\section*{Poisson smoothing of terrace widths under one-sided attachment}

\textbf{Problem.} A vicinal surface grows by step flow, and each step is fed by its lower terrace and not by its upper one. (a) Derive the equation of motion of the terrace widths. (b) Solve it. (c) Find the variance and the correlations of the widths when the initial widths are uncorrelated. (d) Find their behaviour after many monolayers. (e) Evaluate the results for a model of vicinal Ag(111) with random initial terraces of mean width 20 nm.

\subsection*{Premises and conventions}

\begin{enumerate}
\item[P1.] \emph{Geometry.} The surface is an infinite train of straight, parallel steps, each one atomic layer high. The $x$ axis is perpendicular to the steps and points downhill, and the integer index $n$ increases downhill. Step $n$ lies at $x_n$. Terrace $n$ lies between steps $n$ and $n+1$ and has the width $L_n=x_{n+1}-x_n$. It is thus the lower terrace of step $n$ and the upper terrace of step $n+1$. One atom of a layer occupies the area $\Omega$.

\item[P2.] \emph{Deposition.} From the time $t=0$ on, atoms arrive with a uniform, constant flux $F$ per unit area and time, treated as continuous and free of noise. The deposited amount in monolayers is $\theta=\Omega Ft$.

\item[P3.] \emph{Adatoms.} Adatoms diffuse on the terraces with a constant coefficient $D$. They do not desorb and do not nucleate islands. Their density is quasi-static: on each terrace it is the stationary density that belongs to the present width, with the steps taken to be at rest in the diffusion problem.

\item[P4.] \emph{One-sided attachment.} A step absorbs every adatom that reaches it from its lower terrace and reflects every adatom that reaches it from its upper terrace. The second condition is that of an infinite Ehrlich--Schwoebel barrier. Atoms do not detach from steps, and steps exert no forces on one another.

\item[P5.] \emph{Initial state.} The widths $L_n(0)$ are positive random variables with a common mean $\ell$ and a common finite variance $\sigma_0^2>0$, and different widths are uncorrelated. Angle brackets denote the average over initial states.

\item[P6.] \emph{Condition at infinity.} A solution is admitted if, on each finite interval of $\theta$, there is a constant $B$ such that $|L_n(\theta)|\le B\,2^{|n|}$ for all $n$.
\end{enumerate}

\subsection*{(a) Equation of motion}

Let $y=x-x_n$ be the position on terrace $n$, and let $c(y)$ be the number of adatoms per unit area. By P2 and P3, diffusion balances deposition. By P4, the density vanishes at the absorbing step $y=0$ and the current vanishes at the reflecting step $y=L_n$:
\begin{equation}
D\,c''(y)+F=0,\qquad c(0)=0,\qquad c'(L_n)=0 .
\label{eq:diffusion}
\end{equation}
One integration, with the condition at $y=L_n$, gives $c'(y)=F(L_n-y)/D$. A second integration, with the condition at $y=0$, gives
\begin{equation}
c(y)=\frac{F}{2D}\,y\,(2L_n-y).
\label{eq:profile}
\end{equation}
By Fick's law the current in the $+x$ direction is $-Dc'(y)$. The number of atoms that enter step $n$ per unit step length and unit time is therefore
\begin{equation}
J_n=D\,c'(0)=F L_n .
\label{eq:current}
\end{equation}
The coefficient $D$ has cancelled, because the step collects all that falls on its lower terrace.

Each attached atom extends the upper layer by the area $\Omega$, so the step advances downhill with the velocity $dx_n/dt=\Omega J_n=\Omega FL_n$. With $d\theta=\Omega F\,dt$ this becomes
\begin{equation}
\frac{dx_n}{d\theta}=L_n .
\label{eq:step}
\end{equation}
Subtracting this equation from the one for step $n+1$ gives the equation of motion of the widths:
\begin{equation}
\boxed{\;\frac{dL_n}{d\theta}=L_{n+1}-L_n\;}
\label{eq:motion}
\end{equation}
Terrace $n$ gains width through the advance of step $n+1$ and loses width through the advance of step $n$. The equation is linear, although no expansion in small deviations from equal spacing was made. It contains neither $F$ nor $D$, so a given initial train evolves as a function of the deposited amount alone.

\subsection*{(b) Solution}

\textbf{Removal of the loss term.} Put $u_n(\theta)=e^{\theta}L_n(\theta)$. Then Eq.~\eqref{eq:motion} gives $du_n/d\theta=e^{\theta}(L_n+dL_n/d\theta)=u_{n+1}$, and by induction
\begin{equation}
\frac{d^k u_n}{d\theta^k}=u_{n+k},\qquad k=0,1,2,\dots
\label{eq:derivatives}
\end{equation}
Since $u_n(0)=L_n(0)$, Taylor's theorem with the integral form of the remainder gives, for each integer $K\ge1$,
\begin{equation}
u_n(\theta)=\sum_{k=0}^{K-1}\frac{\theta^k}{k!}\,L_{n+k}(0)
+\int_0^\theta\frac{(\theta-s)^{K-1}}{(K-1)!}\,u_{n+K}(s)\,ds .
\label{eq:taylor}
\end{equation}
By P6, $|u_{n+K}(s)|\le Be^{\theta}2^{|n|+K}$ for $0\le s\le\theta$, and the integral of the other factor is $\theta^K/K!$. The magnitude of the remainder is thus at most $Be^{\theta}2^{|n|}(2\theta)^K/K!$, which tends to zero as $K\to\infty$. Every admitted solution therefore has the form
\begin{equation}
\boxed{\;L_n(\theta)=\sum_{k=0}^{\infty}p_k(\theta)\,L_{n+k}(0),\qquad
p_k(\theta)=e^{-\theta}\,\frac{\theta^k}{k!}\;}
\label{eq:solution}
\end{equation}
which proves uniqueness.

\textbf{Existence.} The widths in P5 are positive with mean $\ell$, so by Markov's inequality the probability that $L_n(0)>2^{|n|}\ell$ is at most $2^{-|n|}$. These probabilities have a finite sum over $n$. By the first Borel--Cantelli lemma, which requires no independence, the inequality holds for at most finitely many $n$, with probability one. Hence there is a constant $M$, depending on the initial train, with $L_n(0)\le M\,2^{|n|}$ for all $n$.

The power series in Eq.~\eqref{eq:solution} then converges for every $\theta$, and $L_n(\theta)\le M\,2^{|n|}e^{-\theta}e^{2\theta}=M\,2^{|n|}e^{\theta}$, in agreement with P6. A convergent power series may be differentiated term by term. With the convention $p_{-1}=0$, the weights obey
\begin{equation}
\frac{dp_k}{d\theta}=p_{k-1}-p_k .
\label{eq:weights}
\end{equation}
On insertion into the series, the term $p_{k-1}$ yields $L_{n+1}(\theta)$ after a shift of the summation index, and the term $-p_k$ yields $-L_n(\theta)$. This is Eq.~\eqref{eq:motion}. The initial condition is met because $p_0(0)=1$ and $p_k(0)=0$ for $k\ge1$.

\textbf{Properties of the weights.} The $p_k$ form the Poisson distribution with parameter $\theta$. Summing the exponential series gives their generating function,
\begin{equation}
G(z)=\sum_{k=0}^{\infty}p_k z^k=e^{\theta(z-1)} .
\label{eq:generating}
\end{equation}
From $G(1)=1$, $G'(1)=\theta$ and $G''(1)=\theta^2$ it follows that
\begin{equation}
\sum_k p_k=1,\qquad \sum_k k\,p_k=\theta,\qquad \sum_k (k-\theta)^2p_k=\theta .
\label{eq:moments}
\end{equation}
Each width is therefore a weighted average of its own initial value and the initial widths downhill from it. All terms are positive, so $L_n(\theta)\ge e^{-\theta}L_n(0)>0$. Steps never meet, and the ordering laid down in P1 is preserved.

The same weights describe the fate of a single defect. If terrace $j$ of an otherwise uniform train starts with an excess width $\Delta$, Eq.~\eqref{eq:solution} assigns the excess $\Delta\,p_{j-n}$ to each terrace $n\le j$ and none to the terraces $n>j$. By Eq.~\eqref{eq:moments} the total excess stays $\Delta$, its centre moves to the index $j-\theta$, and its root-mean-square spread is $\sqrt{\theta}$ terraces.

\subsection*{(c) Variance and correlations}

Averaging Eq.~\eqref{eq:solution} and using $\sum_k p_k=1$ gives $\langle L_n(\theta)\rangle=\ell$. The mean width is conserved, and by Eq.~\eqref{eq:step} a step advances on average by $\ell\theta$. The deviations $\eta_n=L_n-\ell$ obey Eq.~\eqref{eq:solution} as well, and P5 states that
\begin{equation}
\langle\eta_i(0)\,\eta_j(0)\rangle=\sigma_0^2\,\delta_{ij},
\label{eq:initial}
\end{equation}
where $\delta_{ij}$ is the Kronecker symbol.

Define the covariance $C_m(\theta)=\langle\eta_n(\theta)\,\eta_{n+m}(\theta)\rangle$. Inserting the solution for both factors gives
\begin{equation}
C_m(\theta)=\sum_{k=0}^{\infty}\sum_{j=0}^{\infty}p_k\,p_j\,
\langle\eta_{n+k}(0)\,\eta_{n+m+j}(0)\rangle .
\label{eq:double}
\end{equation}
The average may be taken inside the sums by Fubini's theorem: the Cauchy--Schwarz inequality bounds the mean magnitude of each product by $\sigma_0^2$, and the weights $p_kp_j$ sum to one. By Eq.~\eqref{eq:initial} the surviving terms have $k=j+m$. The result does not depend on $n$, so $C_{-m}=C_m$, and for $m\ge0$
\begin{equation}
C_m(\theta)=\sigma_0^2\sum_{j=0}^{\infty}p_j\,p_{j+m}
=\sigma_0^2\,e^{-2\theta}\sum_{j=0}^{\infty}\frac{\theta^{2j+m}}{j!\,(j+m)!} .
\label{eq:single}
\end{equation}
The modified Bessel function of the first kind of integer order $m\ge0$ is defined by the series
\begin{equation}
I_m(z)=\sum_{j=0}^{\infty}\frac{(z/2)^{2j+m}}{j!\,(j+m)!} .
\label{eq:bessel}
\end{equation}
Comparison at $z=2\theta$ gives
\begin{equation}
C_m(\theta)=\sigma_0^2\,e^{-2\theta}I_{|m|}(2\theta).
\label{eq:covariance}
\end{equation}
The case $m=0$ is the variance $\sigma^2(\theta)$ of the widths. Its ratio to the initial variance is
\begin{equation}
\boxed{\;R(\theta)\equiv\frac{\sigma^2(\theta)}{\sigma_0^2}=\sum_{k=0}^{\infty}p_k^2=e^{-2\theta}I_0(2\theta)\;}
\label{eq:variance}
\end{equation}
The case $m=1$ gives the correlation coefficient of neighbouring terraces,
\begin{equation}
r(\theta)=\frac{C_1(\theta)}{C_0(\theta)}=\frac{I_1(2\theta)}{I_0(2\theta)} ,
\label{eq:neighbour}
\end{equation}
which is zero at $\theta=0$ and positive for $\theta>0$.

By Eq.~\eqref{eq:single}, $C_m/\sigma_0^2$ equals the probability that two independent Poisson variables with parameter $\theta$ have the difference $m$. These probabilities sum to one. The difference has mean zero, and its variance is the sum of the two variances in Eq.~\eqref{eq:moments}. Hence
\begin{equation}
\sum_{m=-\infty}^{\infty}C_m=\sigma_0^2,\qquad
\sum_{m=-\infty}^{\infty}m^2\,C_m=2\theta\,\sigma_0^2 .
\label{eq:sumrules}
\end{equation}
The variance lost by the single terrace thus reappears as positive covariance with other terraces. We define the root-mean-square correlation range as the standard deviation of $m$ in the distribution $C_m/\sigma_0^2$ over all $m$, including $m=0$. By Eq.~\eqref{eq:sumrules} it is $\sqrt{2\theta}$ terraces.

\subsection*{(d) Behaviour after many monolayers}

\textbf{Decay of a mode.} Insert a deviation proportional to $e^{iqn+\lambda\theta}$, with $-\pi<q\le\pi$, into Eq.~\eqref{eq:motion}. This gives
\begin{equation}
\lambda(q)=e^{iq}-1,\qquad \mathrm{Re}\,\lambda=\cos q-1=-2\sin^2\frac q2 .
\label{eq:modes}
\end{equation}
Every mode with $q\ne0$ decays. The alternation of wide and narrow terraces, $q=\pi$, decays fastest, as $e^{-2\theta}$, while the decay rate of long waves tends to zero as $q^2/2$.

The sign is fixed by the side from which the steps are fed. Exchanging the two boundary conditions in Eq.~\eqref{eq:diffusion} would give $dx_n/d\theta=L_{n-1}$ and $dL_n/d\theta=L_n-L_{n-1}$. Then $\lambda=1-e^{-iq}$ and $\mathrm{Re}\,\lambda=+2\sin^2(q/2)$, so the same modes would grow.

\textbf{Integral form of the variance.} By Eq.~\eqref{eq:generating}, the $p_k$ are the Fourier coefficients of the continuous periodic function $G(e^{iq})=e^{\lambda(q)\theta}$. Parseval's theorem turns the sum of their squares into the mean of $|G|^2=e^{2\theta\,\mathrm{Re}\,\lambda}$ over one period. This function is even in $q$, so
\begin{equation}
R(\theta)=\frac1\pi\int_0^{\pi}\exp\!\Big(-4\theta\sin^2\frac q2\Big)\,dq .
\label{eq:parseval}
\end{equation}
The integrand decreases with $\theta$ for every $q$ in $(0,\pi]$. The variance therefore falls strictly monotonically from $R(0)=1$.

Now substitute $w=\sin^2(q/2)$, for which $dw=\sin(q/2)\cos(q/2)\,dq=\sqrt{w(1-w)}\,dq$:
\begin{equation}
R(\theta)=\frac1\pi\int_0^1\frac{e^{-4\theta w}}{\sqrt{w(1-w)}}\,dw .
\label{eq:laplace}
\end{equation}

\textbf{Expansion.} The factor that multiplies the exponential is integrable on $(0,1)$, and near $w=0$ it equals $w^{-1/2}+\tfrac12w^{1/2}+O(w^{3/2})$. These are the conditions of Watson's lemma. By that lemma, the expansion for $\theta\to\infty$ follows from integrating term by term from zero to infinity, with
\begin{equation}
\int_0^\infty w^{a-1}e^{-4\theta w}\,dw=\frac{\Gamma(a)}{(4\theta)^a},\qquad a>0 .
\label{eq:gamma}
\end{equation}
Using $\Gamma(\tfrac12)=\sqrt\pi$ and $\Gamma(\tfrac32)=\sqrt\pi/2$, we obtain
\begin{equation}
R(\theta)=\frac1\pi\left[\frac{\sqrt\pi}{(4\theta)^{1/2}}
+\frac{\sqrt\pi}{4\,(4\theta)^{3/2}}+O(\theta^{-5/2})\right],
\label{eq:terms}
\end{equation}
that is,
\begin{equation}
\boxed{\;R(\theta)=\frac{1}{\sqrt{4\pi\theta}}\left[1+\frac{1}{16\theta}+O(\theta^{-2})\right]\;}
\label{eq:asymptote}
\end{equation}
The variance ratio approaches $1/\sqrt{4\pi\theta}$, and the standard deviation approaches $\sigma_0(4\pi\theta)^{-1/4}$. In this limit, halving the standard deviation takes sixteen times the deposited amount.

\textbf{Neighbour correlation.} Equation~\eqref{eq:bessel} gives $I_0'=I_1$, so differentiation of Eq.~\eqref{eq:variance} yields $dR/d\theta=-2(1-r)R$. Differentiating Eq.~\eqref{eq:laplace} instead brings a factor $-4w$ into the integrand, and Watson's lemma then gives the leading term $dR/d\theta\simeq-1/(4\sqrt\pi\,\theta^{3/2})$. Dividing by Eq.~\eqref{eq:asymptote} leads to
\begin{equation}
r(\theta)=1-\frac{1}{4\theta}+O(\theta^{-2}).
\label{eq:rlimit}
\end{equation}

\textbf{Deposit needed for a given smoothing.} Since $R$ falls continuously and strictly from one to zero, the condition $\sigma/\sigma_0=\rho$ with $0<\rho<1$ fixes a single amount $\theta_*$, the root of
\begin{equation}
e^{-2\theta_*}I_0(2\theta_*)=\rho^2 .
\label{eq:target}
\end{equation}
Squaring Eq.~\eqref{eq:asymptote} gives $4\pi\rho^4\theta_*=1+1/(8\theta_*)+O(\theta_*^{-2})$. Inserting the leading value of $\theta_*$ on the right gives, for small $\rho$,
\begin{equation}
\theta_*=\frac{1}{4\pi\rho^4}+\frac18+O(\rho^4).
\label{eq:inverse}
\end{equation}

\textbf{Range of validity.} Equation~\eqref{eq:solution} rests on P1--P4 and P6, and holds for any positive initial widths bounded by $M\,2^{|n|}$. Equations~\eqref{eq:covariance} and \eqref{eq:variance} require P5 in addition and hold for all $\theta\ge0$, whatever the shape of the initial width distribution. Equations~\eqref{eq:asymptote}, \eqref{eq:rlimit} and \eqref{eq:inverse} are their expansions for large deposits.

\subsection*{(e) Numerical illustration}

Take a model of a metal contact layer with a vicinal Ag(111) surface of mean terrace width $\ell=20$ nm. Premises P1--P6 are assumed for it, together with an assumed growth rate $\Omega F=0.1$ monolayers per second. The random initial widths are assumed to be independent, with the exponential probability density $e^{-L/\ell}/\ell$. The numbers below are those of this model.

The initial variance is
\begin{equation}
\sigma_0^2=\int_0^\infty (L-\ell)^2\,\frac{e^{-L/\ell}}{\ell}\,dL=2\ell^2-2\ell^2+\ell^2=\ell^2 ,
\label{eq:exponential}
\end{equation}
so $\sigma_0=20$ nm. Equations~\eqref{eq:variance} and \eqref{eq:neighbour}, with $\sigma=\sigma_0\sqrt R$, give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\theta$ (monolayers) & $e^{-2\theta}I_0(2\theta)$ & $1/\sqrt{4\pi\theta}$ & $\sigma$ (nm) & $r$ \\
\hline
1 & 0.3085 & 0.2821 & 11.1 & 0.698 \\
2 & 0.2070 & 0.1995 & 9.10 & 0.864 \\
5 & 0.1278 & 0.1262 & 7.15 & 0.949 \\
10 & 0.0898 & 0.0892 & 5.99 & 0.975 \\
50 & 0.0399 & 0.0399 & 4.00 & 0.995 \\
\hline
\end{tabular}
\end{center}

The variance ratio exceeds its limiting form by 9.4\,\% at $\theta=1$ and by 0.13\,\% at $\theta=50$.

To bring the standard deviation down to 5 nm, the ratio must be $\rho=0.25$. The numerical root of Eq.~\eqref{eq:target} is $\theta_*=20.498$ monolayers, and the first two terms of Eq.~\eqref{eq:inverse} give 20.497 monolayers. At the assumed rate this growth takes 205 s, during which a step advances on average by $\ell\theta_*=410$ nm. The model surface then has terraces of unchanged mean width 20 nm and standard deviation 5 nm, with a neighbour correlation $r=0.988$ and a root-mean-square correlation range of $\sqrt{2\theta_*}=6.40$ terraces.

The exact standard deviation $\sigma_0\sqrt{R(\theta)}$ is compared in the figure with its limiting form $\sigma_0(4\pi\theta)^{-1/4}$, for $\sigma_0=20$ nm and with the deposited amount on a logarithmic axis. As $\theta\to0$ the exact curve tends to $\sigma_0$ while the limiting form diverges, but beyond a few monolayers the two nearly coincide. The smoothing is fast at first and then slow: the first monolayer brings $\sigma$ down to 11.1 nm, whereas the target of 5 nm is reached only at $\theta_*=20.5$ monolayers.

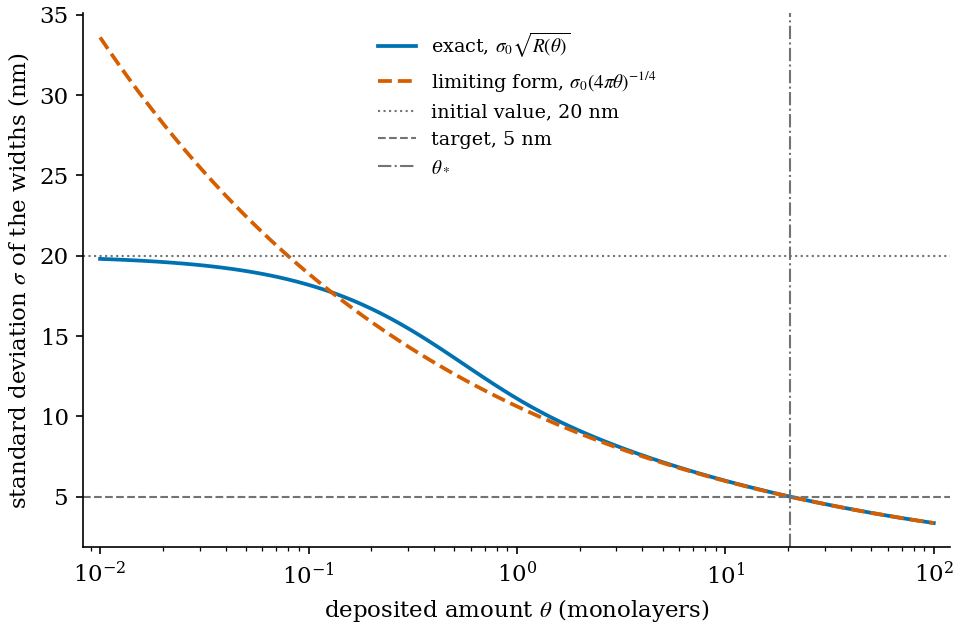

